\section*{Spin densities and the fields that produce them}

Time-dependent density functional theory describes electrons by their densities in place of their wave function. This requires that the densities, together with the initial state, determine the applied fields up to changes that leave the quantities of interest unaffected. We prove such a statement for a magnetic field along a fixed axis (the collinear case). We then construct different fields with identical densities when the direction of the field is free (the non-collinear case).

\subsection*{Premises and conventions}

Consider $N$ non-relativistic electrons of mass $M$ in a box $\Omega$ with periodic boundary conditions, in one, two or three dimensions. The state obeys $i\hbar\,\partial_t\Psi=\hat H\Psi$ with
\begin{equation}
\hat H(t)=\hat T+\hat W+\sum_{i=1}^{N}\left[v(\mathbf r_i,t)+\mathbf b(\mathbf r_i,t)\cdot\boldsymbol\sigma_i\right].
\label{eq:H}
\end{equation}
Here $\hat T=\sum_i\hat{\mathbf p}_i^2/2M$ is the kinetic energy, $\hat W$ is a sum of pair energies $w(\mathbf r_i-\mathbf r_j)$ independent of spin and time, and $\boldsymbol\sigma_i$ is the vector of Pauli matrices of electron $i$. The scalar potential $v$ and the spin field $\mathbf b$ are real, freely adjustable and measured in energy units. For an electron with $g=2$ in a magnetic field $\mathbf B$, $\mathbf b=\mu_B\mathbf B$, where $\mu_B$ is the Bohr magneton. The model contains no vector potential and no spin--orbit coupling.

The particle density and the spin density are
\begin{equation}
n(\mathbf r,t)=\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\Big\rangle,\qquad
\mathbf m(\mathbf r,t)=\Big\langle\sum_i\boldsymbol\sigma_i\,\delta(\mathbf r-\mathbf r_i)\Big\rangle,
\end{equation}
where brackets denote the expectation value in $\Psi(t)$. In this convention the density of spin angular momentum is $\hbar\mathbf m/2$.

We compare two systems, marking the second by a prime, under three premises.
\begin{itemize}
\item[(P1)] They have the same $M$, the same $\hat W$ and the same initial state $\Psi(0)$.
\item[(P2)] Their fields are periodic and smooth in space, and equal their Taylor series about $t=0$ throughout the time interval considered.
\item[(P3)] Their states are smooth enough that the Schr\"odinger equation and the expectation values below can be differentiated any number of times at $t=0$.
\end{itemize}
The equations of motion follow from Ehrenfest's theorem, which for an operator $\hat O$ without explicit time dependence reads
\begin{equation}
\frac{d}{dt}\langle\hat O\rangle=\frac{i}{\hbar}\langle[\hat H,\hat O]\rangle .
\label{eq:ehrenfest}
\end{equation}

\subsection*{Collinear fields: from potential to density}

Let $\mathbf b=\beta(\mathbf r,t)\,\mathbf e_z$. The projectors $\hat P_{i\uparrow}=(1+\sigma_{iz})/2$ and $\hat P_{i\downarrow}=(1-\sigma_{iz})/2$ split the electrons into two channels, labelled $\sigma=\uparrow,\downarrow$. Each channel has a density operator and a particle-current operator,
\begin{equation}
\hat n_\sigma=\sum_i\hat P_{i\sigma}\,\delta(\mathbf r-\mathbf r_i),\qquad
\hat{\mathbf j}_\sigma=\frac{1}{2M}\sum_i\hat P_{i\sigma}\{\hat{\mathbf p}_i,\delta(\mathbf r-\mathbf r_i)\},
\end{equation}
with $\{A,B\}=AB+BA$. Their expectation values are $n_\sigma$ and $\mathbf j_\sigma$, so that $n=n_\uparrow+n_\downarrow$ and $m_z=n_\uparrow-n_\downarrow$. The Hamiltonian becomes
\begin{equation}
\hat H=\hat T+\hat W+\sum_\sigma\int_\Omega v_\sigma\hat n_\sigma\,d\mathbf r,\qquad
v_\uparrow=v+\beta,\quad v_\downarrow=v-\beta .
\label{eq:Hcol}
\end{equation}
Every projector commutes with this Hamiltonian. The channel populations $\hat N_\sigma=\int_\Omega\hat n_\sigma\,d\mathbf r$, and with them $\hat S_z=\hbar(\hat N_\uparrow-\hat N_\downarrow)/2$, are therefore conserved.

\paragraph{Step 1: continuity.}
The interaction and the potentials commute with $\hat n_\sigma$, which leaves the kinetic term in Eq.~\eqref{eq:ehrenfest}. For a function $F$ of position,
\begin{equation}
\frac{i}{\hbar}\Big[\frac{\hat{\mathbf p}^2}{2M},F\Big]=\frac{1}{2M}\left(\hat{\mathbf p}\cdot\nabla F+\nabla F\cdot\hat{\mathbf p}\right).
\label{eq:kin}
\end{equation}
Take $F=\delta(\mathbf r-\mathbf r_i)$, whose gradient with respect to $\mathbf r_i$ is minus its gradient with respect to $\mathbf r$. This gives a continuity equation for each channel:
\begin{equation}
\partial_t n_\sigma=-\nabla\cdot\mathbf j_\sigma .
\label{eq:cont}
\end{equation}

\paragraph{Step 2: force balance.}
Now apply Eq.~\eqref{eq:ehrenfest} to the current. The canonical commutator gives $(i/\hbar)[v_\sigma,\hat{\mathbf p}]=-\nabla v_\sigma$. Because $\hat P_{i\uparrow}\hat P_{i\downarrow}=0$, the potential of one channel commutes with the current of the other. Hence
\begin{equation}
\partial_t\mathbf j_\sigma=-\frac{n_\sigma}{M}\nabla v_\sigma+\mathbf f_\sigma,\qquad
\mathbf f_\sigma=\frac{i}{\hbar}\langle[\hat T+\hat W,\hat{\mathbf j}_\sigma]\rangle .
\label{eq:force}
\end{equation}
The first term is the density times the acceleration due to the applied force, and $\mathbf f_\sigma$ collects the kinetic and interaction terms.

\paragraph{Step 3: eliminating the current.}
Differentiate Eq.~\eqref{eq:cont} in time and insert Eq.~\eqref{eq:force}:
\begin{equation}
\partial_t^2 n_\sigma=\frac{1}{M}\nabla\cdot\left(n_\sigma\nabla v_\sigma\right)+q_\sigma,\qquad
q_\sigma=-\nabla\cdot\mathbf f_\sigma .
\label{eq:master}
\end{equation}
The quantity $q_\sigma$ is the expectation value of an operator that contains neither $v_\uparrow$ nor $v_\downarrow$. By (P1), that operator is the same in both systems.

\subsection*{Collinear fields: from density to potential}

\paragraph{Step 4: changes that the densities cannot detect.}
Add a spatially uniform function $c_\sigma(t)$ to each $v_\sigma$. The Hamiltonian gains the term $\sum_\sigma c_\sigma\hat N_\sigma$, which commutes with $\hat H$ at all times. Differentiation then shows that the new solution is
\begin{equation}
\Psi'(t)=\exp\Big[-\frac{i}{\hbar}\sum_\sigma\hat N_\sigma\int_0^t c_\sigma(t_1)\,dt_1\Big]\Psi(t).
\label{eq:gauge}
\end{equation}
The exponential is unitary and commutes with $\hat n_\uparrow$ and $\hat n_\downarrow$, so both densities are unchanged. There are thus two free functions of time, one for each conserved population. To show that no other freedom exists, we add a fourth premise.
\begin{itemize}
\item[(P4)] Both initial densities $n_\sigma(\mathbf r,0)$ are positive throughout the box.
\end{itemize}

\paragraph{Step 5: the first order at which the systems differ.}
Suppose that the two systems have the same $n_\uparrow$ and $n_\downarrow$ at all times, and write $u_\sigma=v'_\sigma-v_\sigma$. Choose a reference point $\mathbf r_0$. By Step 4 we may subtract $u_\sigma(\mathbf r_0,t)$ from $v'_\sigma$ without changing the densities, so we take $u_\sigma(\mathbf r_0,t)=0$. It remains to prove that $u_\sigma$ now vanishes everywhere.

Assume that it does not, and let a superscript $(\nu)$ denote the $\nu$th time derivative at $t=0$. By (P2) there is a lowest order $k\ge0$ at which $u_\sigma^{(k)}(\mathbf r)$ is not identically zero in at least one channel. Differentiating the Schr\"odinger equation $\nu$ times gives
\begin{equation}
i\hbar\,\Psi^{(\nu+1)}=\sum_{\kappa=0}^{\nu}\binom{\nu}{\kappa}\hat H^{(\kappa)}\Psi^{(\nu-\kappa)} .
\end{equation}
The two Hamiltonians have equal derivatives for $\kappa<k$, and the initial states are equal. By induction, the derivatives of the two states agree up to and including order $k$. The same then holds for the derivatives of $n_\sigma$ and $q_\sigma$.

Differentiate Eq.~\eqref{eq:master} $k$ times for each system and subtract. The terms $q_\sigma^{(k)}$ cancel, and with them the coupling of the channels through $\hat W$. In the product $n_\sigma\nabla v_\sigma$, every term cancels except the one in which all $k$ derivatives act on the potential:
\begin{equation}
\left(n'_\sigma-n_\sigma\right)^{(k+2)}=\frac{1}{M}\nabla\cdot\left[n_\sigma(\mathbf r,0)\,\nabla u_\sigma^{(k)}\right].
\label{eq:order}
\end{equation}

\paragraph{Step 6: positivity.}
The left side of Eq.~\eqref{eq:order} is zero by supposition. Multiply by $Mu_\sigma^{(k)}$ and integrate by parts over the box. The surface terms from opposite faces cancel by periodicity, leaving
\begin{equation}
0=\int_\Omega u_\sigma^{(k)}\,\nabla\cdot\left[n_\sigma(\mathbf r,0)\nabla u_\sigma^{(k)}\right]d\mathbf r
=-\int_\Omega n_\sigma(\mathbf r,0)\,\big|\nabla u_\sigma^{(k)}\big|^2d\mathbf r .
\end{equation}
The last integrand is continuous and non-negative, so it vanishes at every point. By (P4), $\nabla u_\sigma^{(k)}=0$ throughout the box. Thus $u_\sigma^{(k)}$ is constant, and its value at $\mathbf r_0$ is zero. This holds in both channels and contradicts the choice of $k$.

\paragraph{Collinear uniqueness.}
Under (P1)--(P4) we have proved the spin-resolved Runge--Gross theorem:
\begin{equation}
n'_\sigma=n_\sigma\ \text{for both }\sigma
\quad\Longleftrightarrow\quad
v'_\sigma=v_\sigma+c_\sigma(t)\ \text{for both }\sigma .
\label{eq:theorem}
\end{equation}
If the initial state has definite populations $N_\uparrow$ and $N_\downarrow$, the exponential in Eq.~\eqref{eq:gauge} is a phase factor. The two densities and $\Psi(0)$ then determine the state up to that phase, and so determine the expectation value of any fixed operator.

Premise (P4) cannot simply be dropped. If $N_\downarrow=0$, the term containing $v_\downarrow$ in Eq.~\eqref{eq:Hcol} gives zero when it acts on the state, and any function $v_\downarrow(\mathbf r,t)$ produces the same densities.

\subsection*{Non-collinear fields}

\paragraph{Step 7: the torque equation.}
Let $\mathbf b$ now point in any direction, and take $n$ and all three components of $\mathbf m$ as the data. For ordinary vectors $\mathbf a$ and $\mathbf b$, the Pauli matrices satisfy
\begin{equation}
[\mathbf b\cdot\boldsymbol\sigma,\mathbf a\cdot\boldsymbol\sigma]=2i\,(\mathbf b\times\mathbf a)\cdot\boldsymbol\sigma .
\label{eq:pauli}
\end{equation}
Choosing $\mathbf a$ along each axis in turn gives $(i/\hbar)[\mathbf b\cdot\boldsymbol\sigma,\boldsymbol\sigma]=(2/\hbar)\,\mathbf b\times\boldsymbol\sigma$. The terms $\hat W$ and $v$ commute with the spin-density operator, and Eq.~\eqref{eq:kin} again turns the kinetic term into a divergence. For each component $\alpha=x,y,z$, Eq.~\eqref{eq:ehrenfest} yields
\begin{equation}
\partial_t m_\alpha+\nabla\cdot\mathbf J_\alpha=\frac{2}{\hbar}(\mathbf b\times\mathbf m)_\alpha,\qquad
\mathbf J_\alpha=\frac{1}{2M}\Big\langle\sum_i\sigma_{i\alpha}\{\hat{\mathbf p}_i,\delta(\mathbf r-\mathbf r_i)\}\Big\rangle .
\label{eq:torque}
\end{equation}
At $t=0$ the two systems share $\mathbf m$ and the spin currents $\mathbf J_\alpha$, so
\begin{equation}
\partial_t(\mathbf m'-\mathbf m)\big|_{t=0}=\frac{2}{\hbar}\,(\mathbf b'-\mathbf b)\times\mathbf m\,\big|_{t=0}.
\label{eq:first}
\end{equation}
A field difference perpendicular to a non-zero $\mathbf m$ shows up at once, whereas one parallel to $\mathbf m$ exerts no torque. A parallel difference can still act through the currents, so a proof of non-uniqueness needs explicit solutions of the Schr\"odinger equation.

\paragraph{Step 8: one electron.}
Take a uniform field $\mathbf b(t)$ and an initial state that is the product of an orbital and a normalised two-component spinor. The Hamiltonian is the sum of a spatial part and a spin part, so the state remains a product $\psi=\varphi(\mathbf r,t)\chi(t)$, with $i\hbar\dot\chi=(\mathbf b\cdot\boldsymbol\sigma)\chi$. Its densities are $n=|\varphi|^2$ and $\mathbf m=n\,\mathbf s(t)$, where $\mathbf s=\chi^\dagger\boldsymbol\sigma\chi$ is the same at every point.

Expanding the matrix $\chi\chi^\dagger$ in the unit matrix and the Pauli matrices gives $\chi\chi^\dagger=(1+\mathbf s\cdot\boldsymbol\sigma)/2$. Applying both sides to $\chi$ gives
\begin{equation}
(\mathbf s\cdot\boldsymbol\sigma)\chi=\chi ,
\label{eq:eigen}
\end{equation}
and $|\mathbf s|=1$ follows from $(\mathbf s\cdot\boldsymbol\sigma)^2=|\mathbf s|^2$. A field along $\mathbf s(t)$ therefore acts on this state as a number. For any real function $\lambda(t)$, the field and state
\begin{equation}
\mathbf b'=\mathbf b+\lambda(t)\,\mathbf s(t),\qquad
\psi'=e^{-i\theta(t)}\psi,\qquad
\theta(t)=\frac{1}{\hbar}\int_0^t\lambda(t_1)\,dt_1
\label{eq:one}
\end{equation}
satisfy the Schr\"odinger equation, because each side gains the same term $\lambda\psi'$. Since $\theta(0)=0$, the initial states agree, and the phase cancels in $n$ and $\mathbf m$. The added field is proportional to the integrated spin density, $\mathbf s=\int_\Omega\mathbf m\,d\mathbf r$.

For one electron the construction extends to a spin direction that varies in space. Take any field $\mathbf b(\mathbf r,t)$ and any solution $\psi$ with $n>0$. Equation~\eqref{eq:eigen} holds at each point with $\chi=\psi/\sqrt n$ and $\mathbf s=\mathbf m/n$. Hence the change
\begin{equation}
v'=v-\lambda(\mathbf r,t),\qquad \mathbf b'=\mathbf b+\lambda(\mathbf r,t)\,\mathbf s(\mathbf r,t)
\end{equation}
gives $\hat H'\psi=\hat H\psi$ and leaves $\psi$ itself unchanged. Here a whole function of position and time remains undetermined.

\paragraph{Step 9: many interacting electrons.}
Let $\Psi_c(t)$ solve the collinear problem with fields $v$ and $\beta$ and with definite populations $N_\uparrow$ and $N_\downarrow$. Choose a uniform field $\mathbf b_0(t)$, and define a unitary $2\times2$ matrix $R(t)$ and a unit vector $\mathbf s(t)$ by
\begin{equation}
i\hbar\dot R=(\mathbf b_0\cdot\boldsymbol\sigma)R,\qquad R(0)=1,\qquad
R\sigma_zR^\dagger=\mathbf s\cdot\boldsymbol\sigma .
\end{equation}
Differentiating the last relation and using Eq.~\eqref{eq:pauli} gives
\begin{equation}
\dot{\mathbf s}=\frac{2}{\hbar}\,\mathbf b_0\times\mathbf s,\qquad \mathbf s(0)=\mathbf e_z .
\label{eq:prec}
\end{equation}
Let $\mathcal R$ apply $R$ to the spin of every electron, and set $\Psi=\mathcal R\Psi_c$. With $\hat H_c$ the collinear Hamiltonian, the product rule gives
\begin{equation}
i\hbar\,\partial_t\Psi=\Big[\sum_i\mathbf b_0\cdot\boldsymbol\sigma_i+\mathcal R\hat H_c\mathcal R^\dagger\Big]\Psi .
\end{equation}
The rotation leaves $\hat T$, $\hat W$ and $v$ unchanged and turns $\beta\sigma_{iz}$ into $\beta\,\mathbf s\cdot\boldsymbol\sigma_i$. Thus $\Psi$ evolves under Eq.~\eqref{eq:H} with
\begin{equation}
\mathbf b(\mathbf r,t)=\mathbf b_0(t)+\beta(\mathbf r,t)\,\mathbf s(t).
\label{eq:field}
\end{equation}
This field changes direction from place to place whenever $\beta$ varies in space and $\mathbf b_0\times\mathbf s\ne0$.

In $\Psi_c$ the transverse spin densities vanish, because $\sigma_{ix}$ and $\sigma_{iy}$ change $N_\uparrow$ by one and so produce states orthogonal to $\Psi_c$. Rotating the remaining $z$ component gives
\begin{equation}
n=n_\uparrow+n_\downarrow,\qquad \mathbf m=(n_\uparrow-n_\downarrow)\,\mathbf s(t),
\label{eq:rotated}
\end{equation}
where $n_\uparrow$ and $n_\downarrow$ are the densities of the collinear problem.

\paragraph{Non-collinear non-uniqueness.}
Replace $\beta$ by $\beta+\lambda(t)$. In the collinear problem this is Step 4 with $c_\uparrow=\lambda$ and $c_\downarrow=-\lambda$. With $\theta$ from Eq.~\eqref{eq:one}, Eqs.~\eqref{eq:gauge} and \eqref{eq:field} give
\begin{equation}
\mathbf b'=\mathbf b+\lambda(t)\,\mathbf s(t)
\quad\Longrightarrow\quad
\Psi'=e^{-i(N_\uparrow-N_\downarrow)\theta}\,\Psi,\quad n'=n,\quad \mathbf m'=\mathbf m .
\label{eq:nonunique}
\end{equation}
The result holds for any $N$ and any spin-independent interaction. It rules out a theorem that $n$ and $\mathbf m$ determine $\mathbf b$ for every initial state.

The functions $c_\sigma(t)$ leave the collinear data $n_\uparrow$ and $n_\downarrow$ unchanged for every initial state. The freedom in Eq.~\eqref{eq:nonunique} depends on the state, and its direction follows the history of $\mathbf b_0$ through Eq.~\eqref{eq:prec}. If $\lambda(0)\ne0$, Eq.~\eqref{eq:first} shows that an initial state with spin density transverse to $\mathbf s(0)$ distinguishes the same two fields.

Zero torque is not sufficient for equal densities. A non-uniform addition $\lambda(\mathbf r,t)\,\mathbf s(t)$ is also parallel to $\mathbf m$, but it shifts $v_\uparrow$ and $v_\downarrow$ by the non-uniform amounts $\pm\lambda(\mathbf r,t)$. Under (P1)--(P4), Eq.~\eqref{eq:theorem} then requires $n_\uparrow$ or $n_\downarrow$ to change, and by Eq.~\eqref{eq:rotated} so does $n$ or $\mathbf m$.

\subsection*{Numerical illustration: a spin-polarised gas in a periodic potential}

Take a two-dimensional electron gas with $\hat W=0$ as a model of a semiconductor channel; all numbers below belong to this model. We assume an effective mass $M$ of 0.2 free-electron masses and a square box of side $L$ equal to 20 nm. With $G=2\pi/L$, the kinetic energy scale $E_G=\hbar^2G^2/2M$ is 18.8 meV.

The assumed initial state is a Slater determinant of plane waves $e^{iG(lx+l_yy)}$ with integer $l$ and $l_y$. The up channel is assumed to hold the 9 waves with $|l|,|l_y|\le1$, and the down channel is assumed to hold the 5 waves with $l^2+l_y^2\le1$. The initial densities $N_\sigma/L^2$ are uniform and equal 2.25 × 10¹² cm$^{-2}$ and 1.25 × 10¹² cm$^{-2}$, so (P4) holds.

For $t\ge0$ apply $v=v_1\cos Gx$ and $\beta=\beta_1\cos Gx$, with assumed amplitudes of 4 meV for $v_1$ and 2 meV for $\beta_1$. Then $v_\sigma=V_\sigma\cos Gx$, where $V_\uparrow$ is 6 meV and $V_\downarrow$ is 2 meV. We measure the response by the relative modulation
\begin{equation}
A_\sigma(t)=\frac{2}{N_\sigma}\int_\Omega n_\sigma(\mathbf r,t)\cos Gx\;d\mathbf r .
\end{equation}

\paragraph{Recovering the potentials.}
The initial state is an eigenstate of total momentum, so $\mathbf j_\sigma$ and $\mathbf f_\sigma$ are uniform at $t=0$. Both $\partial_tn_\sigma$ and $q_\sigma$ therefore start at zero, and Eq.~\eqref{eq:master} gives $\ddot A_\sigma(0)=-V_\sigma G^2/M$. Each amplitude can thus be read from the density of its own channel:
\begin{equation}
V_\sigma=\lim_{t\to0}\tilde V_\sigma(t),\qquad
\tilde V_\sigma(t)=-\frac{\hbar^2A_\sigma(t)}{E_G\,t^2}.
\label{eq:invert}
\end{equation}

To test this, we compute $A_\sigma$ directly from the Schr\"odinger equation. Motion along $y$ is free. In the basis $e^{iGlx}$, the function $\cos Gx$ is a matrix $C$ with entries $1/2$ next to the diagonal and zeros elsewhere, and
\begin{equation}
h_\sigma=E_G\,\mathrm{diag}(l^2)+V_\sigma C,\qquad
U_\sigma=e^{-ih_\sigma t/\hbar},\qquad
A_\sigma=\frac{2}{N_\sigma}\,\mathrm{tr}\left(C\,U_\sigma\rho_\sigma U_\sigma^\dagger\right).
\label{eq:numeric}
\end{equation}
The diagonal matrix $\rho_\sigma$ counts the occupied waves with $l=-1,0,1$: these counts are $(3,3,3)$ for spin up and $(1,3,1)$ for spin down. Keeping $|l|\le4$ gives the following values.

\begin{center}
\begin{tabular}{ccccc}
$t$ (fs) & $A_\uparrow$ (\%) & $A_\downarrow$ (\%) & $\tilde V_\uparrow$ (meV) & $\tilde V_\downarrow$ (meV)\\
\hline
2 & −0.104 & −0.0347 & 5.985 & 1.997\\
10 & −2.45 & −0.834 & 5.641 & 1.923\\
20 & −8.10 & −2.97 & 4.664 & 1.712
\end{tabular}
\end{center}

At the shortest time, Eq.~\eqref{eq:invert} recovers both applied amplitudes to within half a percent.

\paragraph{A field that the densities miss.}
Now use the field of Eq.~\eqref{eq:field} with a constant $\mathbf b_0=b_0\mathbf e_x$, where $b_0$ is assumed to be 10 meV. Equation~\eqref{eq:prec} gives $\mathbf s=(0,-\sin\omega t,\cos\omega t)$ with $\omega=2b_0/\hbar$. After 20 fs the spin direction has turned by 0.608 rad. By Eq.~\eqref{eq:rotated}, the relative modulations of $n$ and of $\mathbf m\cdot\mathbf s$ are
\begin{equation}
A_n=\frac{N_\uparrow A_\uparrow+N_\downarrow A_\downarrow}{N_\uparrow+N_\downarrow},\qquad
A_m=\frac{N_\uparrow A_\uparrow-N_\downarrow A_\downarrow}{N_\uparrow-N_\downarrow}.
\end{equation}
We compare two torque-free additions to this field, each with an assumed constant strength $\lambda$ of 3 meV. The uniform addition $\lambda\,\mathbf s(t)$ adds $\pm\lambda$ to the diagonal of $h_\sigma$ in Eq.~\eqref{eq:numeric}, with the upper sign for spin up. The periodic addition $\lambda\cos(Gx)\,\mathbf s(t)$ replaces $V_\sigma$ by $V_\sigma\pm\lambda$. At 20 fs the results are as follows.

\begin{center}
\begin{tabular}{lcc}
Added field & $A_n$ (\%) & $A_m$ (\%)\\
\hline
none & −6.266 & −14.50\\
$\lambda\,\mathbf s(t)$ & −6.266 & −14.50\\
$\lambda\cos(Gx)\,\mathbf s(t)$ & −7.269 & −29.16
\end{tabular}
\end{center}

The periodic addition changes both modulations. The uniform addition multiplies the many-electron state by a phase factor, with $(N_\uparrow-N_\downarrow)\theta$ equal to 0.365 rad, and leaves $n$ and $\mathbf m$ unchanged, as Eq.~\eqref{eq:nonunique} requires.

The curves with the uniform addition lie on those without any addition at every time, for both $A_n(t)$ and $A_m(t)$. The figure follows these modulations for the three fields of the table, with $v_1$, $\beta_1$ and $\lambda$ held at 4 meV, 2 meV and 3 meV. The periodic addition exerts no torque either, yet its curves separate from the others, at first as $t^2$ and much more strongly in $A_m$ than in $A_n$.

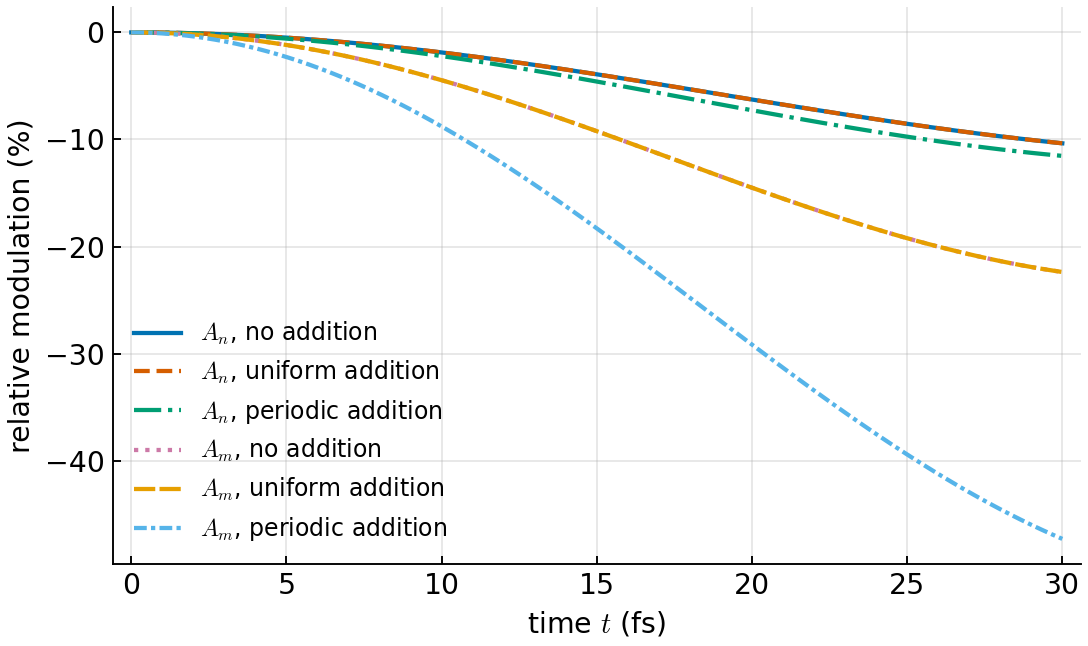

